# Halperin edge current, magnetisation and the Streda relation at ν = 4

## Statement

**Conventions.** The electron charge is $-e$ with $e>0$. The field $B>0$ points along $+z$, out of the plane of the disc. Currents are conventional currents, counted positive when they run counterclockwise seen from $+z$. The magnetisation $M$ is the moment per area along $+z$, so its unit is the ampere. At a straight piece of the outer edge, $x$ points outward and $y$ counterclockwise. The Hall conductivity is $\sigma_H=J_y/E_x$, which equals $-\sigma_{xy}$ when $\sigma_{xy}=J_x/E_y$.

**Premises.** The electrons do not interact, the temperature is zero, the interior is clean and flat, and the chemical potential $\mu$ lies in a gap above $N$ filled levels $E_j$. Spin and valley labels are conserved. The radius of the disc is large compared with the magnetic length $\ell=\sqrt{\hbar/(eB)}$ and with the width of the edge.

**Results.**

1. The states of level $j$, summed from the bulk to the outer edge, carry the current
$$I_j=\frac{e}{h}\,(\mu-E_j).$$

2. The equilibrium current through a line from the interior to the outside equals the magnetisation. For spinless parabolic bands with $E_n=\hbar\omega_c(n+\tfrac12)$ and $\omega_c=eB/m$,
$$M=\frac{e}{h}\sum_{n=0}^{N-1}(\mu-2E_n)=\frac{e}{h}\left(N\mu-N^2\hbar\omega_c\right).$$

3. For a lowest Landau level filled in four spin and valley flavours,
$$I_s=\sum_j I_j=\frac{4e}{h}\left(\mu-\tfrac12\hbar\omega_c\right),\qquad M=\frac{4e}{h}\,(\mu-\hbar\omega_c).$$

4. With $n$ now the electron density,
$$\left(\frac{\partial M}{\partial\mu}\right)_B=\left(\frac{\partial n}{\partial B}\right)_\mu=\frac{Ne}{h}=\frac{\sigma_H}{e}.$$

5. One flux quantum $h/e$, added along $+z$ through the hole of an annulus, moves $N$ electrons from the outer edge to the inner edge.

## The question

A silicon MOSFET disc at $\nu=4$ is treated as a model system. Its electrons have an assumed effective mass of 0.2 $m_e$, two assumed valleys and two spin directions. The assumed $g$-factor is 2 and the assumed valley splitting, independent of $B$, is $\Delta=$ 0.5 meV. The field is 10 T, the disc radius is 0.1 mm, and a reservoir holds $\mu$ at 6.5 meV above the bottom of the subband.

How do the boundary current $M$, the state sum $I_s$ and the bulk density $n$ respond when one condition changes and the others stay as they are?

- **A.** The chemical potential rises by 0.5 meV.
- **B.** The field rises by 0.2 T at fixed $\mu$.
- **C.** The assumed mass rises to 0.22 $m_e$.
- **D.** The assumed valley splitting rises to 1 meV.
- **E.** The radius of the disc doubles.
- **F.** The disc receives a central hole, and one flux quantum is added through the hole.
- **G.** In the same annulus, $\mu$ rises by 0.5 meV at the outer edge alone.

## Prediction by reasoning

The boundary current has two parts. Electrons at the edge drift clockwise and carry a counterclockwise current, $(e/h)(\mu-E_j)$ per level. Cyclotron motion in the bulk gives a moment against the field, which contributes $-(e/h)E_n$ per level. Each change acts on one part or on both.

**A: $M$ rises, $n$ stays.** A higher $\mu$ fills more edge states, and these add counterclockwise current. The bulk levels are already full, so the bulk moment and the bulk density stay fixed. The changes of $M$ and $I_s$ are equal.

**B: $M$ falls, $n$ rises.** The Landau level moves up towards $\mu$, which reduces the edge part. The cyclotron energy in the bulk grows, which strengthens the opposing part. Both parts change by the same amount, so $M$ falls twice as much as $I_s$. Each level holds $eB/h$ electrons per area, so the density rises.

**C: $M$ rises, $n$ stays.** A heavier mass lowers $\hbar\omega_c$, and the two parts respond with signs opposite to those in B. The number of states per area, $eB/h$, does not contain the mass.

**D: nothing changes.** Two flavours move up by the amount by which the other two move down. Their shifts cancel in the sum over four filled levels.

**E: $M$ stays, the total moment quadruples.** The boundary current contains no length. The moment is this current times the area of the disc.

**F: four electrons move inward.** Each state keeps the flux that it encloses. When flux is added in the hole, the state shrinks until the total is restored. Every filled flavour passes one electron from the outer edge to the inner edge.

**G: a net counterclockwise current appears.** In equilibrium the two edges carry opposite currents that cancel. The outer one now grows as in A, while the inner one stays.

## Proof

### Magnetisation from the grand potential

The filled levels at $\nu=4$ are
$$E_{sv}=\tfrac12\hbar\omega_c+\tfrac12 s\,g\mu_BB+\tfrac12 v\,\Delta,\qquad s,v=\pm1 .$$
Each level holds $eB/h$ electrons per area. The grand potential per area is therefore
$$\Omega=\frac{eB}{h}\sum_j(E_j-\mu).$$
With $M=-(\partial\Omega/\partial B)_\mu$ this gives
$$M=\frac{e}{h}\sum_j\left(\mu-E_j-B\frac{\partial E_j}{\partial B}\right).$$
For spinless parabolic bands $B\,\partial E_n/\partial B=E_n$, which yields result 2; its closed form follows from $\sum_{n=0}^{N-1}(2n+1)=N^2$. For the four flavours the terms with $s$ and $v$ sum to zero. What remains is $\sum_jE_j=2\hbar\omega_c$ and $\sum_jB\,\partial E_j/\partial B=2\hbar\omega_c$, so $M=(4e/h)(\mu-\hbar\omega_c)$.

### Current of the states from bulk to edge

In the gauge $\mathbf A=(0,Bx,0)$ the orbital Hamiltonian at wave number $k$ along $y$ is
$$H_k=\frac{p_x^2}{2m}+\frac{(\hbar k+eBx)^2}{2m}+V(x),$$
where $V$ is zero in the interior and rises at the edge. The guiding centre is $X=-\hbar k/(eB)$. By the Hellmann–Feynman theorem the mean velocity is
$$\langle v_y\rangle=\frac1\hbar\frac{\partial E_j}{\partial k}=-\frac{1}{eB}\frac{dE_j}{dX}.$$
At the outer edge the energy rises with $X$, so electrons move along $-y$, which is clockwise. Their current is counterclockwise.

Along an edge of length $L$ there are $L\,dX/(2\pi\ell^2)$ states in $dX$, and each carries the current $-e\langle v_y\rangle/L$. The sum over occupied states is
$$I_j=\frac{1}{2\pi\ell^2B}\int_{E_j(X)<\mu}\frac{dE_j}{dX}\,dX=\frac{e}{h}(\mu-E_j).$$
The integral equals the total change of $\min(E_j(X),\mu)$ between bulk and outside. It depends on the end values alone, whatever the shape of the edge potential. This proves result 1.

### Current through a line

A line that starts at an interior point $x_0$ cuts through the wave functions of states near $x_0$. The current through it differs from the sum over states with $X>x_0$. Current at $x>x_0$ from states with $X<x_0$ must be added, and current at $x<x_0$ from states with $X>x_0$ must be removed.

Let $u=x-X$. A bulk state has the velocity $\omega_cu$ and the probability density $|\varphi_n(u)|^2$. For a given $u$, the guiding centres on the other side of $x_0$ fill an interval of length $|u|$. Both corrections then have the same sign, and together they give
$$\delta I=-\frac{e\omega_c}{2\pi\ell^2}\int_{-\infty}^{\infty}u^2|\varphi_n(u)|^2\,du .$$
In an oscillator state the mean potential energy is half the total energy, so the integral equals $\ell^2(n+\tfrac12)$. Hence
$$\delta I=-\frac{e}{h}\,\hbar\omega_c\left(n+\tfrac12\right).$$

For spinless bands the current through the line is $(e/h)\sum_n(\mu-2E_n)$, which equals $M$. For the four flavours it is
$$\frac{e}{h}\sum_j\left(\mu-E_j-\tfrac12\hbar\omega_c\right)=\frac{4e}{h}(\mu-\hbar\omega_c).$$
This again equals $M$, because the spin moments of the four filled levels sum to zero. Result 3 is proved.

### Streda relation and Hall conductivity

Since $n=-(\partial\Omega/\partial\mu)_B$ and $M=-(\partial\Omega/\partial B)_\mu$, equality of the mixed derivatives gives
$$\left(\frac{\partial n}{\partial B}\right)_\mu=\left(\frac{\partial M}{\partial\mu}\right)_B .$$
In the gap $n=NeB/h$, so both sides equal $Ne/h$.

To obtain $\sigma_H$, let a uniform field $E_x$ act on the filled bulk. The electron energy then has the slope $dE_j/dX=eE_x$. By the velocity formula each level contributes a current density $(e/h)\,eE_x$ along $y$. The sum over $N$ levels is $J_y=(Ne^2/h)E_x$, hence $\sigma_H=Ne^2/h$ and result 4.

### Flux through a hole

In an annulus with added flux $\delta\Phi$ in the hole, the azimuthal vector potential is $A_\varphi=Br/2+\delta\Phi/(2\pi r)$. A state with angular factor $e^{-il\varphi}$ is centred where its azimuthal kinetic momentum vanishes:
$$-\frac{\hbar l}{r}+eA_\varphi=0\quad\Longrightarrow\quad \pi r^2B+\delta\Phi=l\,\frac{h}{e}.$$
When $\delta\Phi$ grows slowly by $h/e$, state $l$ moves to the former place of state $l-1$. The filled bulk is reproduced, and each level has moved one electron from the outer edge to the inner edge. With $N$ levels this is result 5.

## Prediction by calculation

### Starting state

The cyclotron energy is $\hbar\omega_c=$ 5.79 meV. If the next Landau level has the same spin and valley splittings, the gap extends from
$$\tfrac12(\hbar\omega_c+g\mu_BB+\Delta)\quad\text{to}\quad\tfrac12(3\hbar\omega_c-g\mu_BB-\Delta),$$
which is from 3.72 meV to 7.85 meV. The chemical potential lies inside this gap before and after each of the changes A to G. The magnetic length is 8.11 nm, less than a thousandth of the radius.

The midpoint of the gap is $\mu=\hbar\omega_c$, where $M$ vanishes. Here $\mu$ lies above the midpoint, so $M$ is positive:

- state sum $I_s=$ 559 nA
- boundary current $M=$ 110 nA
- bulk density $n=4eB/h=$ 9.67 × 10¹¹ cm⁻²

### Formulas for the changes

For A, with a change $\delta\mu$,
$$\delta M=\delta I_s=\frac{4e}{h}\,\delta\mu,\qquad \delta n=0 .$$

For B, with a change $\delta B$,
$$\delta M=2\,\delta I_s=-\frac{4e^2}{2\pi m}\,\delta B,\qquad \delta n=\frac{4e}{h}\,\delta B .$$
These hold for a finite $\delta B$ within the gap, because $M$, $I_s$ and $n$ are linear in $B$ there.

Change B, a higher field at fixed $\mu$, is plotted for $I_s$ and $M$ over fields that keep $\mu$ in the gap, with $\mu=$ 6.5 meV and a mass of 0.2 $m_e$. The boundary current falls twice as steeply as the state sum. It changes sign at 11.2 T, where $\hbar\omega_c=\mu$, while $I_s$ stays positive.

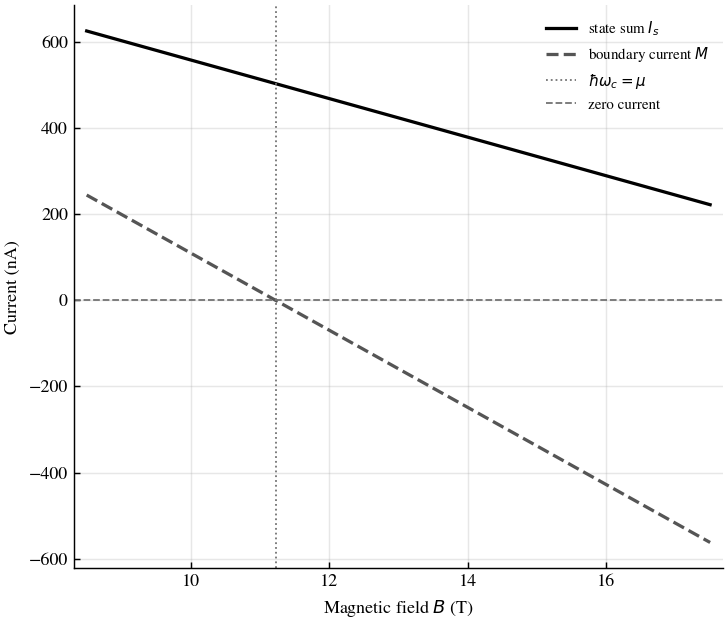

For C, with the mass changed from $m$ to $m'$,
$$\delta M=2\,\delta I_s=\frac{4e}{h}\,\hbar eB\left(\frac1m-\frac1{m'}\right),\qquad \delta n=0 .$$

For D and E all three changes are zero.

| Change | $\delta I_s$ (nA) | $\delta M$ (nA) | $\delta n$ (cm⁻²) |
|---|---:|---:|---:|
| A: higher $\mu$ | 77.5 | 77.5 | 0 |
| B: higher $B$ | −8.97 | −17.9 | 1.93 × 10¹⁰ |
| C: heavier mass | 40.8 | 81.5 | 0 |
| D: larger valley splitting | 0 | 0 | 0 |
| E: doubled radius | 0 | 0 | 0 |

The signs agree with the reasoning. In rows B and C the boundary current changes twice as much as the state sum, because the edge part and the bulk part contribute equally.

### Quantities that depend on the area

The total moment of the disc is $\pi R_d^2M=$ 3.46 × 10⁻¹⁵ J/T for the original radius $R_d$. Change E raises it to 1.39 × 10⁻¹⁴ J/T at the same boundary current. Under change B the bulk of the original disc takes up
$$\delta n\,\pi R_d^2=4\,\frac{\pi R_d^2\,\delta B}{h/e},$$
which is 6.08 × 10⁶ electrons from the reservoir, four for each added flux quantum.

### The annulus

Change F moves four electrons inward, a charge of −6.41 × 10⁻¹⁹ C. Reversing the added flux reverses the transfer.

For change G, let the edges have chemical potentials $\mu_o$ (outer) and $\mu_i$ (inner). The outer edge carries $(4e/h)(\mu_o-\hbar\omega_c)$ counterclockwise, and the inner edge carries $(4e/h)(\mu_i-\hbar\omega_c)$ clockwise. The net current is
$$I=\frac{4e}{h}(\mu_o-\mu_i),$$
or 77.5 nA counterclockwise for the stated difference.

Change F confirms this value. The derivative of the Hamiltonian with respect to the flux in the hole is $ev_\varphi/(2\pi r)$ per electron, so $I=-\partial E/\partial\Phi$ with $E$ the total energy. One flux quantum moves four electrons from $\mu_o$ to $\mu_i$ and changes the energy by $4(\mu_i-\mu_o)$. Division by $-h/e$ gives the same $I$, averaged over the flux quantum.